\section*{Hooge noise of a nonuniform HEMT channel: question and solution}

\subsection*{Question}

A model AlGaN--GaN HEMT has gate length $L=20\,\mathrm{\mu m}$, width $W=100\,\mathrm{\mu m}$ and gate overdrive $V_{GT}=V_{GS}-V_T=3\,\mathrm{V}$, where $V_T$ is the threshold voltage. The source and drain terminals coincide with the ends of the gated channel. The drain field is low enough for the electron mobility $\mu$ to be taken as constant. Where the channel potential is $V$, the sheet electron density is
\begin{equation}
n_s=\gamma\,(V_{GT}-V).
\label{eq:density}
\end{equation}
The assumed parameters are $\mu=1500\,\mathrm{cm^2/(V\,s)}$, $\gamma=0.02\,\mathrm{nm^{-2}\,V^{-1}}$ and the Hooge parameter $\alpha=0.0001$.

Divide the channel into two slices of equal length $\ell=L/2$. At fixed electron number $N_k$, the resistance $R_k$ of slice $k$ fluctuates with the spectrum
\begin{equation}
\frac{S_{R_k}}{R_k^2}=\frac{\alpha}{N_k f},
\label{eq:hooge}
\end{equation}
independently of the other slice.

(a) Find the bias point. (b) Find the drain-current noise $S_I$ at fixed terminal voltages. (c) Treat saturation. (d) Evaluate at $f=10\,\mathrm{Hz}$ for $V_{DS}=1\,\mathrm{V}$ and for saturation. (e) Compare with the continuous channel.

\subsection*{Conventions}

Spectra are one-sided in $f$, and $q>0$ is the elementary charge. The current is pure drift. Fluctuations are small and slow, so that the electron density follows the local potential through Eq.~(\ref{eq:density}) at each instant.

\subsection*{(a) Bias point (4 marks)}

Let $u=V_{GT}-V$ be the local overdrive. Its values at the source, the middle node and the drain are $u_0=V_{GT}$, $u_1$ and $u_2=V_{GT}-V_{DS}$, with $0<V_{DS}\le V_{GT}$. Each slice is assigned the mean of its two end densities:
\begin{equation}
N_k=\gamma W\ell\,\frac{u_{k-1}+u_k}{2},\qquad
R_k=\frac{\ell^2}{q\mu N_k}.
\end{equation}
The voltage across slice $k$ is $\Delta V_k=u_{k-1}-u_k$. Hence
\begin{equation}
I=\frac{\Delta V_k}{R_k}=K\,(u_{k-1}^2-u_k^2),\qquad
K=\frac{q\mu\gamma W}{L}.
\label{eq:slice}
\end{equation}
Equal currents in the two slices give
\begin{equation}
u_1=\sqrt{\frac{u_0^2+u_2^2}{2}},\qquad
I=\frac{K}{2}\,(u_0^2-u_2^2).
\end{equation}

\subsection*{(b) Current noise (6 marks)}

Let $r_k$ be the relative change of $R_k$ at fixed $N_k$, which is a change of the slice's mobility. Equation~(\ref{eq:slice}) becomes
\begin{equation}
I'(1+r_k)=K\,(u_{k-1}^2-u_k^2),
\end{equation}
where $I'$ is the disturbed current and $u_1$ is free to move. Adding the two slices removes $u_1$:
\begin{equation}
I'=\frac{I}{1+(r_1+r_2)/2},\qquad
\frac{\delta I}{I}=-\frac{r_1+r_2}{2}
\quad\text{to first order}.
\end{equation}
Both slices carry the same weight, although their resistances differ. Since they fluctuate independently, Eq.~(\ref{eq:hooge}) gives
\begin{equation}
\frac{S_I}{I^2}=\frac{\alpha}{4f}\left(\frac1{N_1}+\frac1{N_2}\right).
\label{eq:sum}
\end{equation}
From $I=q\mu N_k\Delta V_k/\ell^2$ it follows that
\begin{equation}
\frac1{N_k}=\frac{4q\mu\,\Delta V_k}{L^2 I}.
\label{eq:inverse}
\end{equation}
The voltages add up to $V_{DS}$, so that
\begin{equation}
\boxed{S_I=\frac{\alpha q\mu I V_{DS}}{L^2 f}}
\qquad (0<V_{DS}\le V_{GT}).
\label{eq:result}
\end{equation}

\textbf{Error to mark down.} Treating the slices as fixed resistors in series freezes $N_k$ while the middle potential moves, which contradicts Eq.~(\ref{eq:density}). The weights $1/2$ are then replaced by $\Delta V_k/V_{DS}$. With $p=\Delta V_1/V_{DS}$ and Eq.~(\ref{eq:inverse}), the noise comes out multiplied by
\begin{equation}
4\left[p^3+(1-p)^3\right]=1+3(1-2p)^2 .
\label{eq:frozen}
\end{equation}
Because $u_1$ is the root mean square of the unequal values $u_0$ and $u_2$, it exceeds their mean. Thus $p<1/2$, and the frozen calculation overestimates $S_I$.

Freezing $N_k$ multiplies the noise by the factor of Eq.~(\ref{eq:frozen}), and the figure shows the resulting $S_I$ beside the correct one as functions of $V_{DS}$ up to $V_{GT}$, for $V_{GT}=3\,\mathrm{V}$, $f=10\,\mathrm{Hz}$ and the other parameters of the question. The two curves nearly coincide at small $V_{DS}$ and separate as the channel becomes nonuniform, until the frozen result is too large by a factor of 1.51 at $V_{DS}=V_{GT}$.

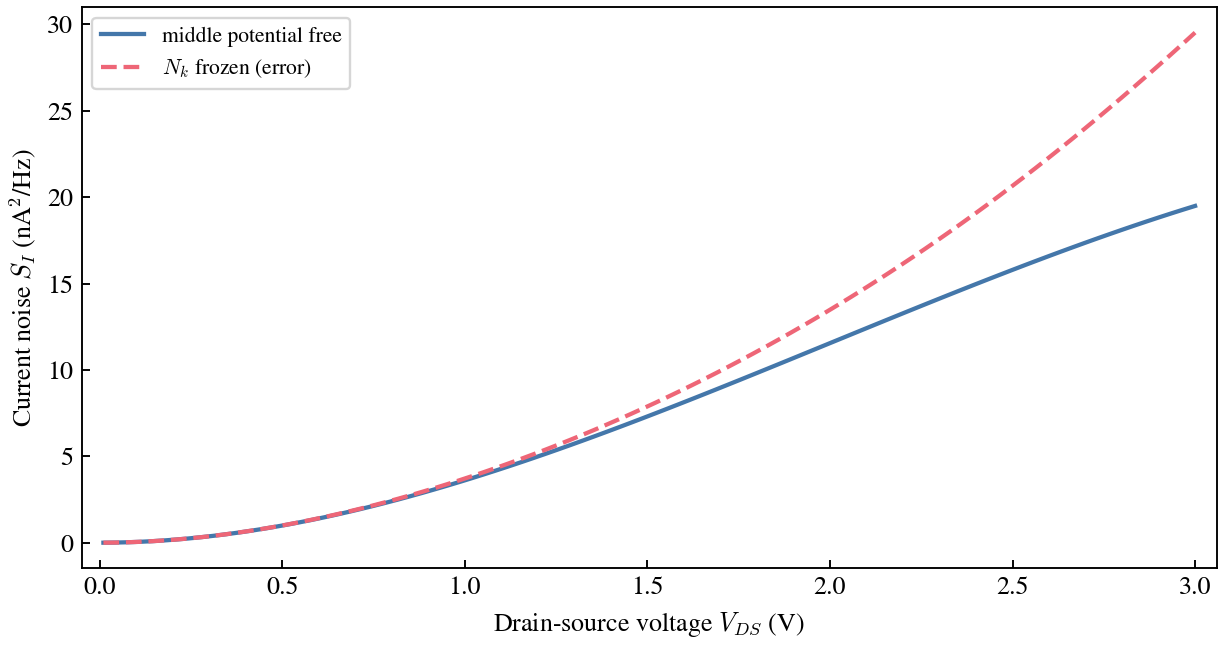

\subsection*{(c) Saturation (3 marks)}

The electron density at the drain end vanishes at $V_{DS}=V_{Dsat}=V_{GT}$, where $u_2=0$. The second slice still holds $N_2=\gamma W\ell u_1/2>0$ electrons, so Eq.~(\ref{eq:sum}) stays finite. For larger $V_{DS}$, take the conducting channel to keep its length $L$ and its voltage $V_{Dsat}$, and let the excess voltage drop beyond it without adding current noise. Then
\begin{equation}
S_I=\frac{\alpha q\mu I_{sat}V_{Dsat}}{L^2 f}
=\frac{\alpha q^2\mu^2\gamma W V_{GT}^3}{2L^3 f},
\qquad I_{sat}=\frac{K V_{GT}^2}{2}.
\end{equation}

\subsection*{(d) Numbers (3 marks)}

These values belong to the model with the assumed parameters.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $V_{DS}=1\,\mathrm{V}$ & Saturation \\
\hline
$u_1$ (V) & 2.55 & 2.12 \\
$N_1$ (millions) & 55.5 & 51.2 \\
$N_2$ (millions) & 45.5 & 21.2 \\
$I$ (mA) & 6.01 & 10.8 \\
$S_I$ from Eq.~(\ref{eq:sum}) ($\mathrm{nA^2/Hz}$) & 3.61 & 19.5 \\
$S_I$ from the closed formula ($\mathrm{nA^2/Hz}$) & 3.61 & 19.5 \\
Factor of Eq.~(\ref{eq:frozen}) & 1.03 & 1.51 \\
\hline
\end{tabular}
\end{center}

The slice sum and the closed formula agree in both columns.

\subsection*{(e) Comparison with the continuous channel (4 marks)}

For $M$ equal slices, the steps of part (b) give $\delta I/I=-(1/M)\sum_k r_k$ and $1/N_k=M^2q\mu\,\Delta V_k/(L^2I)$. Therefore
\begin{equation}
\frac{S_I}{I^2}=\frac{\alpha}{M^2 f}\sum_{k=1}^{M}\frac1{N_k}
=\frac{\alpha q\mu}{L^2 f I}\sum_{k=1}^{M}\Delta V_k
=\frac{\alpha q\mu V_{DS}}{L^2 f I}.
\end{equation}
The number of slices cancels. In the limit $M\to\infty$ the sum becomes an integral along the channel coordinate $x$, and $I=q\mu W n_s\,dV/dx$ converts it to an integral over potential:
\begin{equation}
\frac{S_I}{I^2}=\frac{\alpha}{L^2 f}\int_0^L\frac{dx}{W n_s(x)}
=\frac{\alpha q\mu}{L^2 f I}\int_0^{V_{DS}}dV .
\end{equation}
This is Eq.~(\ref{eq:result}) again, so the two-slice model reproduces the noise of this continuous channel exactly. In the continuous channel
\begin{equation}
u(x)=\sqrt{u_0^2-(u_0^2-u_2^2)\,x/L},
\end{equation}
and the integral over $x$ converges even for $u_2=0$. In both models the relative noise is
\begin{equation}
\frac{S_I}{I^2}=\frac{\alpha}{N_{\mathrm{eff}}f},\qquad
N_{\mathrm{eff}}=\gamma W L\,\frac{u_0+u_2}{2}.
\end{equation}

The agreement does not extend to the total electron number. In saturation the two slices hold $\gamma WLV_{GT}(1+\sqrt2)/4$ electrons, or 72.4 million. The continuous channel holds $\tfrac23\gamma WLV_{GT}$, or 80 million. The noise depends on the sum of $1/N_k$, which current continuity fixes through the total voltage; the sum of $N_k$ has no such constraint.